# Complete blocking of a square via by a disc: limits and scaling

A via is fully blocked when a particle covers all of its opening. The critical area $A$ is the area of the region in which the particle centre must lie for this to happen. This page derives $A$ for a square via, finds its limits, and locates the crossovers between them.

**Premises and conventions**

- The via opening is a closed square of side $a$.
- The particle footprint is an opaque closed disc of radius $r$, half the particle diameter.
- Angles are in radians and $\ln$ is the natural logarithm.
- The worked case is a Cu via of side 50 nm and a particle of diameter 100 nm, so $r=$ 50 nm. Under these premises the metal enters through the via geometry alone.

## 1. The critical area

Put the origin at the via centre. A disc is convex, so it contains the square exactly when it contains the four corners $(\pm a/2,\pm a/2)$. The allowed centres therefore form the intersection of four discs of radius $r$, one about each corner.

For a centre $(x,y)$ with $x,y\ge 0$, the farthest corner is $(-a/2,-a/2)$. The condition in this quadrant is

$$\left(x+\tfrac a2\right)^2+\left(y+\tfrac a2\right)^2\le r^2 .$$

Its boundary meets the axes at $(h,0)$ and $(0,h)$, where

$$h=\sqrt{r^2-\tfrac{a^2}{4}}-\tfrac a2 .$$

The region is non-empty when $h\ge 0$, that is, when $r\ge r_0=a/\sqrt2$. For $r<r_0$ the critical area is zero.

The allowed region consists of a square with vertices $(\pm h,0),(0,\pm h)$ and four circular segments. The square has area $2h^2$. Each segment has chord $h\sqrt2$ and subtends an angle $u$ at the opposite via corner, so its area is $\tfrac12r^2(u-\sin u)$. Hence

$$A=2h^2+2r^2(u-\sin u),\qquad u=2\arcsin\frac{h}{r\sqrt2}.$$

A shorter form is better suited to scaling. Seen from the corner $(-a/2,-a/2)$, the arc runs from elevation $\arcsin(a/2r)$ to $\pi/2-\arcsin(a/2r)$. Thus

$$u=\frac{\pi}{2}-2\arcsin\frac{a}{2r},\qquad \sin u=1-\frac{a^2}{2r^2}.$$

The definition of $h$ gives $h^2+ah=r^2-a^2/2=r^2\sin u$. Substitution yields

$$\boxed{A=2r^2u-2ah\qquad (r\ge a/\sqrt2)}$$

In the worked case $r=a$, so $u=\pi/6$ and $A=a^2(1+\pi/3-\sqrt3)$. The numbers are $h=$ 18.3 nm and $A=$ 788 nm².

## 2. Dimensional analysis and sensitivities

The problem contains two lengths, so one dimensionless ratio controls it:

$$A=a^2f(\rho),\qquad \rho=\frac ra .$$

Doubling both lengths multiplies $A$ by four. Shrinking the via at fixed particle size changes $\rho$ and so moves the system along the curve $f$.

Write $w=\sqrt{r^2-a^2/4}$. Then $\partial u/\partial r=a/(rw)$ and $\partial h/\partial r=r/w$. The terms in $1/w$ cancel in the derivative of the boxed formula, leaving

$$\frac{\partial A}{\partial r}=4ru .$$

This is the perimeter of the allowed region: when $r$ grows by $dr$, each of the four arcs moves outward by $dr$. In the same way, $\partial u/\partial a=-1/w$ and $\partial h/\partial a=-a/(4w)-1/2$ give

$$\frac{\partial A}{\partial a}=-4h .$$

The local exponents are

$$n_r=\frac{\partial\ln A}{\partial\ln r}=\frac{4r^2u}{A},\qquad n_a=\frac{\partial\ln A}{\partial\ln a}=-\frac{4ah}{A},\qquad n_r+n_a=2 .$$

The sum rule follows from the boxed formula and expresses the scaling of an area.

In the worked case $n_r=$ 6.65 and $n_a=$ −4.65. To first order, a particle diameter larger by 1 percent raises $A$ by 6.65 percent. A via side larger by 1 percent lowers it by 4.65 percent.

## 3. Just above threshold

Let $\delta=r-r_0$. At $r=r_0$ both $h$ and $u$ vanish, so $A$ and $\partial A/\partial r$ vanish too. The next two derivatives are

$$\frac{\partial^2A}{\partial r^2}=4\left(u+\frac aw\right),\qquad
\frac{\partial^3A}{\partial r^3}=-\frac{a^3}{r\,w^3}.$$

At threshold $w=a/2$, and these equal $8$ and $-8\sqrt2/a$. Taylor expansion gives

$$A=4\delta^2-\frac{4\sqrt2}{3}\frac{\delta^3}{a}+O\!\left(\frac{\delta^4}{a^2}\right).$$

The leading term is the area of a small square with half-diagonal $h\simeq\sqrt2\,\delta$. The local exponent diverges as $n_r\simeq 2r_0/\delta$, because a small relative change in $r$ is then a large relative change in the margin $\delta$.

**Bounds for every $r>r_0$.** The third derivative is negative, so the second derivative falls steadily from $8$. For $r\to\infty$ we have $u\to\pi/2$ and $a/w\to0$, so it tends to $2\pi$. Integrating twice from threshold gives

$$\pi\delta^2<A<4\delta^2 .$$

Measured in the margin $\delta$, the power is therefore 2 at both ends. What changes is the prefactor, from 4 to $\pi$.

The third derivative also rises towards zero as $r$ increases. Its threshold value is thus its lowest value, and the two-term expansion above is a lower bound on $A$.

**The same limit in terms of the via side.** At fixed $r$, blocking stops at $a_0=\sqrt2\,r$. Let $\varepsilon=a_0-a$. Then $\delta=\varepsilon/\sqrt2$ and $a=\sqrt2\,r-\varepsilon$, and the expansion becomes

$$A=2\varepsilon^2-\frac{\sqrt2}{3}\frac{\varepsilon^3}{r}+O\!\left(\frac{\varepsilon^4}{r^2}\right).$$

For the worked particle $a_0=$ 70.7 nm. A square via with a longer side cannot be fully covered by it.

## 4. Large disc or small via

Set $s=a/(2r)$. The boxed formula becomes $A=r^2g(s)$ with

$$g(s)=\pi-4\arcsin s-4s\sqrt{1-s^2}+4s^2,\qquad g'(s)=8s-8\sqrt{1-s^2}.$$

Expand the square root in $g'$ and integrate from $g(0)=\pi$:

$$g(s)=\pi-8s+4s^2+\frac43s^3+\frac15s^5+\dots$$

Restoring the lengths,

$$A=\pi r^2-4ar+a^2+\frac{a^3}{6r}+\frac{a^5}{160r^3}+\dots$$

This one series covers both $r\to\infty$ at fixed $a$ and $a\to0$ at fixed $r$. Its terms have direct meanings:

- $\pi r^2$ is the critical area of a point-like via.
- $-4ar$ is the leading loss caused by the finite via side.
- The local exponent approaches 2 from above, $n_r\simeq 2+4a/(\pi r)$.

Apart from its constant term, the binomial series of $\sqrt{1-s^2}$ has negative coefficients. All terms of $g$ from $s^3$ on are therefore positive, and a sum cut after $a^2$ or any later term lies below $A$. The series converges throughout the blocking range, where $s\le1/\sqrt2$.

The first three terms form the *far law*, $A_{\rm far}=\pi r^2-4ar+a^2$. It is negative between $r_0$ and its upper zero at

$$r=\frac{2+\sqrt{4-\pi}}{\pi}\,a ,$$

which is 46.6 nm for the worked via.

## 5. Where the crossovers lie

Three radii divide the range.

1. **Onset:** $r_0=a/\sqrt2$. For the worked via this is 35.4 nm.

2. **Exchange of the two simple laws.** Compare the *near law* $4\delta^2$ with the far law. The near law exceeds $A$ by an amount that starts at zero and grows with $r$, since its second derivative $8-\partial^2A/\partial r^2$ is positive. The far law falls short of $A$ by $a^3/(6r)+\dots$, which decreases with $r$. The two errors are therefore equal at one radius. Numerical solution gives $r=$ 1.25 $a$, or 62.7 nm here. Below this radius the near law has the smaller error; above it, the far law does.

3. **Half of the point-like value.** The ratio $A/(\pi r^2)=g(s)/\pi$ rises with $r$, because $g'(s)<0$ for $s<1/\sqrt2$. It reaches one half at $r=$ 2.24 $a$, or 112 nm here.

The table follows the scaled area through these regimes.

| $r/a$ | $A/a^2$ | near law$/a^2$ | far law$/a^2$ | $n_r$ |
|---|---:|---:|---:|---:|
| 3/4 | 0.00722 | 0.00736 | −0.233 | 34.7 |
| 1 | 0.315 | 0.343 | 0.142 | 6.65 |
| 3/2 | 2.18 | 2.51 | 2.07 | 3.68 |
| 2 | 5.65 | 6.69 | 5.57 | 3.02 |
| 4 | 35.3 | 43.4 | 35.3 | 2.39 |
| 10 | 275 | 345 | 275 | 2.14 |

## 6. The worked case in both expansions

The margin is $\delta=$ 14.6 nm. The successive approximations are:

| Approximation | Area in nm² |
|---|---:|
| $4\delta^2$ | 858 |
| $4\delta^2-4\sqrt2\,\delta^3/(3a)$ | 739 |
| $\pi r^2$ | 7850 |
| $\pi r^2-4ar$ | −2150 |
| $\pi r^2-4ar+a^2$ | 354 |
| previous line $+\,a^3/(6r)$ | 771 |
| previous line $+\,a^5/(160r^3)$ | 786 |
| full formula | 788 |

The case lies between onset and the exchange radius, so the near law beats the three-term far law. Using the footprint area $\pi r^2$ would overstate the critical area by a factor of 9.97. The pair $\pi r^2-4ar$ is negative because $r<4a/\pi$. Adding the term $a^3/(6r)$ brings the far series closer to $A$ than the two-term near expansion.

$r/a$ is varied from just above onset in the plot of the full formula, the near law and the far law, all divided by $a^2$ so that the curves hold for any via side. The near law lies above the full curve and pulls away from it as the disc grows, while the far law approaches it from below. The vertical lines mark the worked case at $r/a=$ 1 and the exchange of the two laws at $r/a=$ 1.25, where their errors are equal.

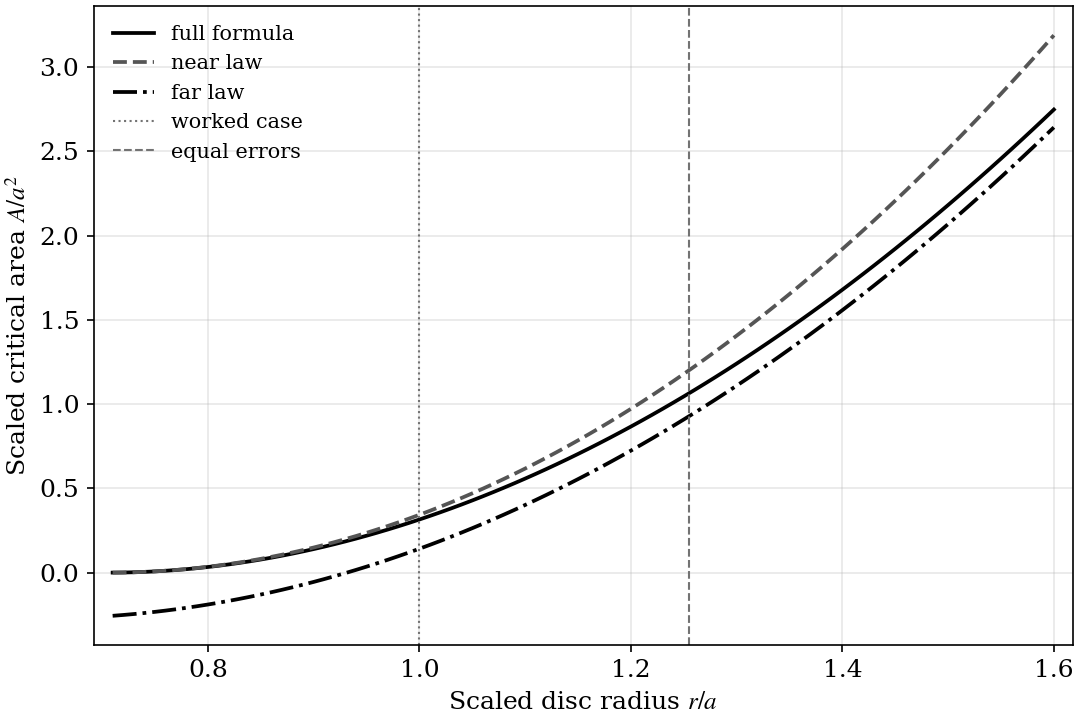

## 7. From one via to an array

Let $N$ equal vias stand on a square grid of pitch $p$, with particle centres placed by a Poisson process of areal density $D$. Count one blocking event for each pair of a particle and a via that it fully covers. Each via has a mean of $DA$ such events. Expectations add, so the mean number of blocking events in the array is

$$m=NDA .$$

Each allowed region fits inside a square of side $2h$ about its via. For $2h<p$ the regions are disjoint, their total area is $NA$, and the probability that no via is blocked is

$$Y=e^{-m}=1-m+\frac{m^2}{2}-\dots$$

The small-$m$ regime is linear in $A$; for large $m$, $Y$ falls exponentially with $A$.

A further crossover appears at $2h=p$. There the disc can just cover two neighbouring vias, which together span a rectangle of sides $a$ and $a+p$:

$$r_2=\frac12\sqrt{a^2+(a+p)^2}.$$

Above $r_2$ neighbouring regions overlap. The union of all regions is then smaller than $NA$, and $Y>e^{-NDA}$.

For a model array, take an assumed pitch of 100 nm, an assumed count of 10¹⁰ vias and an assumed density of 1 particle per cm², all of the stated diameter. Then $r_2=$ 79.1 nm, which exceeds $r$, so the regions are disjoint. The model gives $m=$ 0.0788 and $Y=$ 0.924.

## 8. A spread of particle sizes

A size distribution can change the scaling with $a$. Consider the model probability density

$$P(r)=\frac{k}{r^3},\quad r_m\le r\le r_M,\qquad k=\frac{2}{r_m^{-2}-r_M^{-2}},$$

and assume first that $r_m\le a/\sqrt2<r_M$. With $X=r_M/a$, the mean critical area is

$$\langle A\rangle=kJ,\qquad J=\int_{1/\sqrt2}^{X}\frac{f(\rho)}{\rho^3}\,d\rho=\int_{1/(2X)}^{1/\sqrt2}\frac{g(s)}{s}\,ds .$$

Since $g\to\pi$ at small $s$, $J$ grows logarithmically with $X$. To find the constant, integrate by parts. The term at $s=1/\sqrt2$ vanishes because $g$ does, and for large $X$

$$J\to\pi\ln(2X)-\int_0^{1/\sqrt2}g'(s)\ln s\,ds .$$

The substitution $s=\sin\varphi$ turns the part with the square root into $\int_0^{\pi/4}\cos^2\varphi\,\ln\sin\varphi\,d\varphi$. Its ingredients are

$$\int_0^{\pi/4}\ln\sin\varphi\,d\varphi=-\frac\pi4\ln2-\frac G2,$$

$$\int_0^{\pi/4}\cos2\varphi\,\ln\sin\varphi\,d\varphi=-\frac14\ln2-\frac\pi8-\frac14 ,$$

where $G=\int_0^1(\arctan t)/t\,dt=$ 0.916 is Catalan's constant. The remaining part is $\int_0^{1/\sqrt2}8s\ln s\,ds=-\ln2-1$. Together,

$$\int_0^{1/\sqrt2}g'(s)\ln s\,ds=2G+\pi\ln2+\frac\pi2 .$$

The finite-$X$ corrections follow from integrating $-(g-\pi)/s=8-4s-\dots$ from 0 to $1/(2X)$. The result is

$$\langle A\rangle=k\left[\pi\ln\frac{r_M}{a}-\frac\pi2-2G+\frac{4a}{r_M}-\frac{a^2}{2r_M^2}+O\!\left(\frac{a^3}{r_M^3}\right)\right].$$

For $a\ll r_M$, halving the via side adds $\pi k\ln2$ at leading order, provided $r_m\le a/\sqrt2$ still holds after halving. At a single particle size, by contrast, the small-via limit is the constant $\pi r^2$.

The logarithmic growth ends at $a=\sqrt2\,r_m$. For smaller vias every particle in the distribution is large enough to block. Averaging the series of section 4 then gives

$$\langle A\rangle=\pi k\ln\frac{r_M}{r_m}-4ak\left(\frac1{r_m}-\frac1{r_M}\right)+O(a^2),$$

which is finite as $a\to0$.

With assumed limits $r_m=$ 10 nm and $r_M=$ 1000 nm, the model gives $\langle A\rangle=$ 1240 nm² for the via of side 50 nm. The leading gain from halving the side is 436 nm², and the logarithmic regime ends at $a=$ 14.1 nm.

## 9. Summary of regimes

| Regime | Critical area |
|---|---|
| $r<a/\sqrt2$ | $0$ |
| $\delta=r-a/\sqrt2\ll a$ | $4\delta^2-4\sqrt2\,\delta^3/(3a)$ |
| any $r>a/\sqrt2$ | $2r^2u-2ah$, between $\pi\delta^2$ and $4\delta^2$ |
| $r\gg a$ | $\pi r^2-4ar+a^2+a^3/(6r)$ |